# Growth that needs two carriers

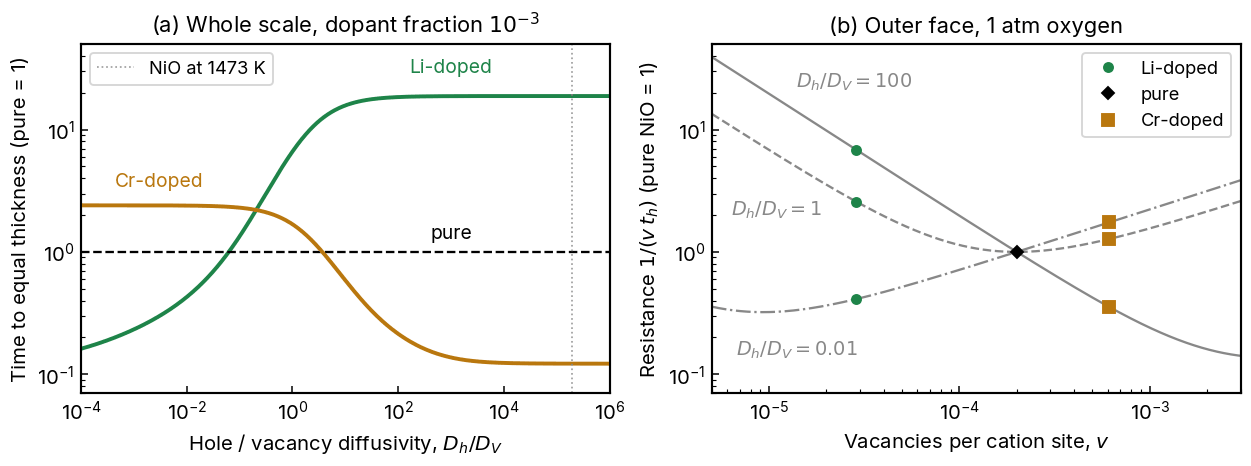

Which nickel oxide scale thickens fastest: lithium-doped, pure or chromium-doped? In panel (a), look for the lowest line. Each composition has its own stretch, and pure oxide holds the one between the two places where a coloured curve crosses the dashed line.

Growth needs nickel vacancies and holes to move together, so their resistances add. Chromium supplies vacancies at the expense of holes; lithium does the reverse. At fixed oxygen pressure, $vp^2$ is constant, with $v$ and $p$ the vacancies and holes per cation site.

Take equal diffusivities, $D_h=D_V$. In pure oxide at the outer face, vacancies contribute one third of the resistance and holes two thirds. Chromium roughly triples $v$, so $p$ falls by $\sqrt3$:

$$\frac13\cdot\frac13+\frac23\sqrt3\approx1.3.$$

Find this orange square on the dashed curve in panel (b), then follow the curve to its minimum. Whichever way doping shifts the balance, the scarcer carrier costs more than the other saves.

The model assumes lattice diffusion and uniform, immobile dopants that bind no vacancies. Only the dotted line in (a) represents real NiO's diffusivity ratio; the lowest curve there names the fastest-growing scale. Holes are then so mobile that losing some costs almost nothing.